## Question

A solidly mounted resonator consists of an aluminium nitride film on $N$ pairs of silicon dioxide and tantalum pentoxide over a thick glass substrate. The silicon dioxide layer of each pair lies nearer the film. At the operating angular frequency $\omega$ the film is half a wavelength thick and every mirror layer a quarter wavelength.

The model stack has 3 pairs and the following assumed longitudinal acoustic impedances.

| Part | Symbol | Assumed impedance in MPa s/m |
|---|---|---|
| film (nitride) | $Z_0$ | 37 |
| low-impedance layer (silicon dioxide) | $Z_L$ | 13 |
| high-impedance layer (tantalum pentoxide) | $Z_H$ | 35 |
| substrate (glass) | $Z_{sub}$ | 14 |

Predict the sign and size of the change in leakage $Q$ when, one at a time,

- **A.** one more pair is added;
- **B.** the substrate impedance is multiplied by 1.5;
- **C.** the film impedance rises by 10 %;
- **D.** the high mirror impedance rises by 10 %;
- **E.** the low mirror impedance rises by 10 %;
- **F.** the film is made three half-waves thick.

The frequency is held fixed. In C, D and E the thickness of the altered layers is reset so that they remain half-wave or quarter-wave layers.

## Solution

### Premises and conventions

Plane longitudinal waves travel along $x$, which points down into the stack. The layers are lossless and perfectly bonded, and no wave returns from the substrate. Electrodes and piezoelectric coupling are left out. Fields vary as $e^{i\omega t}$, with peak amplitudes $v$ for velocity and $p$ for compressive stress. Energies and powers are per unit area and averaged over a cycle. A layer of density $\rho$ and sound speed $c$ has impedance $Z=\rho c$ and wavenumber $k=\omega/c$.

A small harmonic stress on the top face replaces the leaked power $P$, so that the motion is steady. With stored energy $E$, the quality factor is $Q=\omega E/P$.

### One layer

Let the top face of a layer, at $x=0$, move with velocity amplitude $V$ and have the real wave impedance $W=p/v$. The equations of motion then give

$$v=V\left(\cos kx-i\frac{W}{Z}\sin kx\right),\qquad p=V\left(W\cos kx-iZ\sin kx\right).$$

At the bottom of a quarter-wave layer the impedance is therefore $Z^2/W$. At the bottom of a half-wave layer it is again $W$.

The energy density is $\rho|v|^2/4+|p|^2/(4\rho c^2)$. The squared sines and cosines add up to a constant, so a layer of phase thickness $\varphi=kd$ stores

$$E_{layer}=\frac{\varphi Z V^2}{4\omega}\left(1+\frac{W^2}{Z^2}\right).$$

### Leakage through the mirror

Put $q=Z_L/Z_H<1$. Passing down through one pair changes the impedance from $W$ to $W/q^2$ and the velocity amplitude from $V$ to $qV$. The impedance below the last pair is $Z_{sub}$, so the top of the mirror presents

$$R=Z_{sub}\,q^{2N}.$$

If the film's lower face moves with amplitude $V$, the leaked power is $P=RV^2/2$. The half-wave film has the same impedance $R$ at its top face, where the driving stress has amplitude $RV$. This stress vanishes as $R\to0$, which leaves a free surface.

### Stored energy

The film has $\varphi=\pi$ and stores

$$E_0=\frac{\pi Z_0V^2}{4\omega}\left(1+\frac{R^2}{Z_0^2}\right).$$

At the top of pair $j$ the velocity amplitude is $V_j=q^{j-1}V$ and the impedance is $W_j=Rq^{-2(j-1)}$. Adding the energies of its two quarter-wave layers gives

$$E_j=\frac{\pi V_j^2}{8\omega}(1+q)\left(Z_L+\frac{W_j^2}{qZ_L}\right).$$

The geometric sums over $j=1,\dots,N$ yield

$$E_{mirror}=\frac{\pi V^2}{8\omega}\,\frac{1-q^{2N}}{1-q}\left(Z_L+\frac{RZ_{sub}}{Z_H}\right).$$

Hence the full sum is

$$Q_{full}=\frac{\pi}{2R}\left(Z_0+\frac{R^2}{Z_0}\right)+\frac{\pi}{4R}\,\frac{1-q^{2N}}{1-q}\left(Z_L+\frac{RZ_{sub}}{Z_H}\right).$$

For a good mirror, $R\ll Z_0$, $q^{2N}\ll1$ and $RZ_{sub}\ll Z_LZ_H$. To leading order,

$$\boxed{Q=\frac{\pi Z_0}{2R}\left(1+\frac{Z_L}{2Z_0(1-q)}\right)}$$

The second term in the bracket is the ratio of mirror energy to film energy. Call it $m$. The mirror's share of the total stored energy is then

$$s=\frac{m}{1+m}=\frac{Z_L}{Z_L+2Z_0(1-q)}.$$

### Starting value

The impedance ratio is $q=$ 0.371, and the mirror presents $R=$ 0.0368 MPa s/m. The energy ratio is $m=$ 0.279, so the mirror holds the share $s=$ 0.218 of the energy. The result is

$Q=$ 2020.

The full sum differs from this by 0.033 %.

### Sensitivities used for the predictions

Logarithmic differentiation of the boxed result at fixed $N$ gives

$$\frac{\partial\ln Q}{\partial\ln Z_{sub}}=-1,\qquad \frac{\partial\ln Q}{\partial\ln Z_0}=1-s,$$

$$\frac{\partial\ln Q}{\partial\ln Z_H}=2N-\frac{sq}{1-q},\qquad \frac{\partial\ln Q}{\partial\ln Z_L}=-2N+\frac{s}{1-q}.$$

The four add up to zero. This agrees with the fact that multiplying all impedances by a common factor leaves $Q$ unchanged.

### A. One more pair

**Reasoning.** The extra pair multiplies $R$ by $q^2$, while the leading-order stored energy at given $V$ is unchanged. Less power leaks from the same energy, so $Q$ rises by the factor $1/q^2$.

**Calculation.** The factor is 7.25, and the new value is $Q=$ 1.47 × 10⁴.

### B. Substrate of higher impedance

**Reasoning.** The mirror consists of an even number of quarter-wave layers, so $R$ is proportional to $Z_{sub}$. A higher substrate impedance raises the power leaked at given $V$. The leading-order stored energy does not contain $Z_{sub}$. Thus $Q$ falls in inverse proportion to the substrate impedance.

**Calculation.** The factor is $1/$1.5 $=$ 0.667, and the new value is $Q=$ 1350.

### C. Film of higher impedance

**Reasoning.** At fixed frequency and fixed $V$, the energy of a half-wave film is proportional to $Z_0$. The mirror energy and the leaked power stay the same. Therefore $Q$ rises, but by a smaller percentage than $Z_0$, because only the film's share $1-s$ of the energy grows. For a fractional rise $\epsilon$ of $Z_0$ the factor is

$$\frac{Q'}{Q}=1+\epsilon(1-s),$$

which holds for finite $\epsilon$ because the boxed $Q$ is linear in $Z_0$ at fixed $R$.

**Calculation.** The rise of 10 % in $Z_0$ raises $Q$ by 7.82 %, to $Q=$ 2180.

### D. High-impedance layers of higher impedance

**Reasoning.** Two effects compete. A larger $Z_H$ lowers $q$, and the leakage falls as $q^{2N}$. The motion also dies out faster with depth, so the mirror stores less energy. The first effect raises $Q$ and the second lowers it.

The sensitivity decides between them. For $q<1/2$ one has $q/(1-q)<1$, and $s<1$, so the sensitivity lies between $2N-1$ and $2N$. The net effect is a rise. Since $q$ decreases during the change, these bounds hold throughout. With $f=1+\epsilon$,

$$f^{2N-1}<\frac{Q'}{Q}<f^{2N}.$$

The predicted factor thus lies between 1.61 and 1.77.

**Calculation.** Inserting the new $Z_H$ in the boxed result gives the factor 1.75 and $Q=$ 3540.

### E. Low-impedance layers of higher impedance

**Reasoning.** A larger $Z_L$ raises $q$, so more power leaks. The mirror energy, proportional to $Z_L/(1-q)$, also rises and offsets part of the loss. For $q<1/2$ one has $1/(1-q)<2$, so the sensitivity lies between $-2N$ and $-(2N-2)$. The net effect is a fall.

At the end of the change $q=$ 0.409, which is still below 1/2. The bounds therefore hold throughout:

$$f^{-2N}<\frac{Q'}{Q}<f^{-(2N-2)}.$$

The predicted factor lies between 0.564 and 0.683.

**Calculation.** Inserting the new $Z_L$, both in $q$ and in the mirror energy, gives the factor 0.585 and $Q=$ 1180.

### F. Film three half-waves thick

**Reasoning.** The phase thickness of the film becomes $3\pi$. The impedance at its two faces is again equal, so the resonance stays at $\omega$ and the leaked power at given $V$ is the same. The film energy triples, while the mirror energy does not change. Hence $Q$ rises by less than a factor of three:

$$\frac{Q'}{Q}=3(1-s)+s=3-2s.$$

**Calculation.** With the film term tripled,

$$Q'=\frac{\pi}{2R}\left(3Z_0+\frac{Z_L}{2(1-q)}\right),$$

which gives the factor 2.56 and $Q=$ 5180.

### Summary

| Change | Sign | Factor in $Q$ | New $Q$ |
|---|---|---:|---:|
| A. one more pair | rise | 7.25 | 1.47 × 10⁴ |
| B. substrate impedance times 1.5 | fall | 0.667 | 1350 |
| C. film impedance up 10 % | rise | 1.08 | 2180 |
| D. high mirror impedance up 10 % | rise | 1.75 | 3540 |
| E. low mirror impedance up 10 % | fall | 0.585 | 1180 |
| F. film three half-waves thick | rise | 2.56 | 5180 |

Evaluating the full energy sum for each of the six altered stacks changes the tabulated $Q$ by at most 0.070 %. The values belong to the model stack with the assumed impedances.

The factor $Q'/Q$ from the boxed result is plotted against the percentage rise of one impedance at a time, with $N=$ 3, a half-wave film, quarter-wave mirror layers and the other impedances held at their assumed values. The two mirror impedances shift $Q$ in opposite directions, and each has a much stronger effect than the film or substrate impedance.

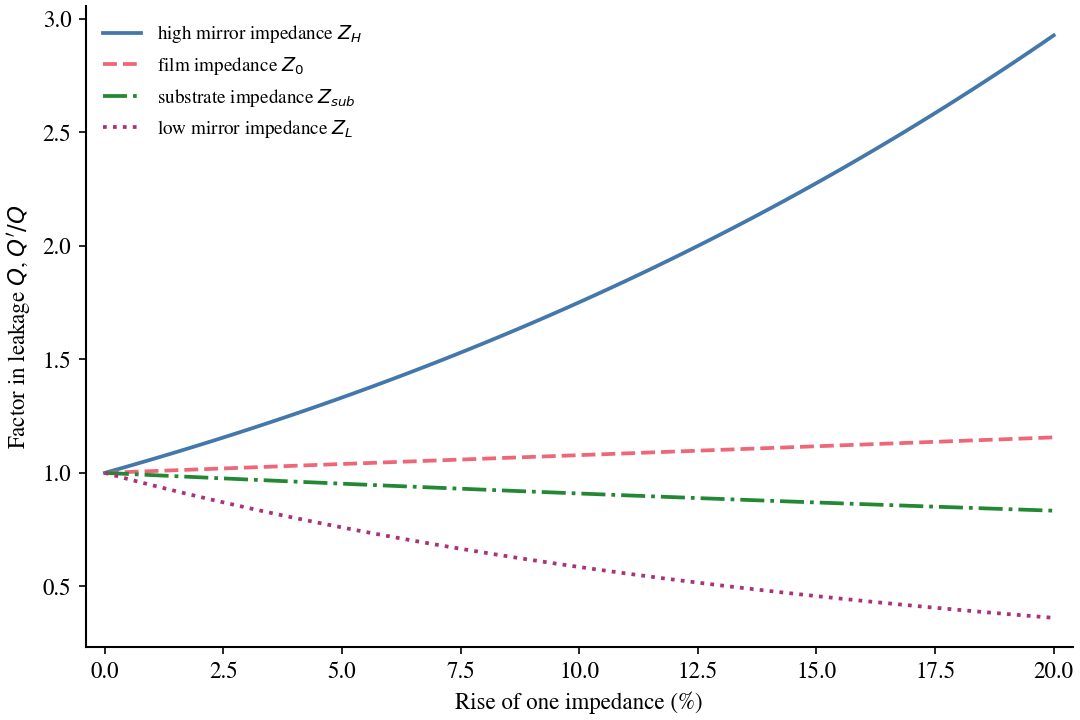

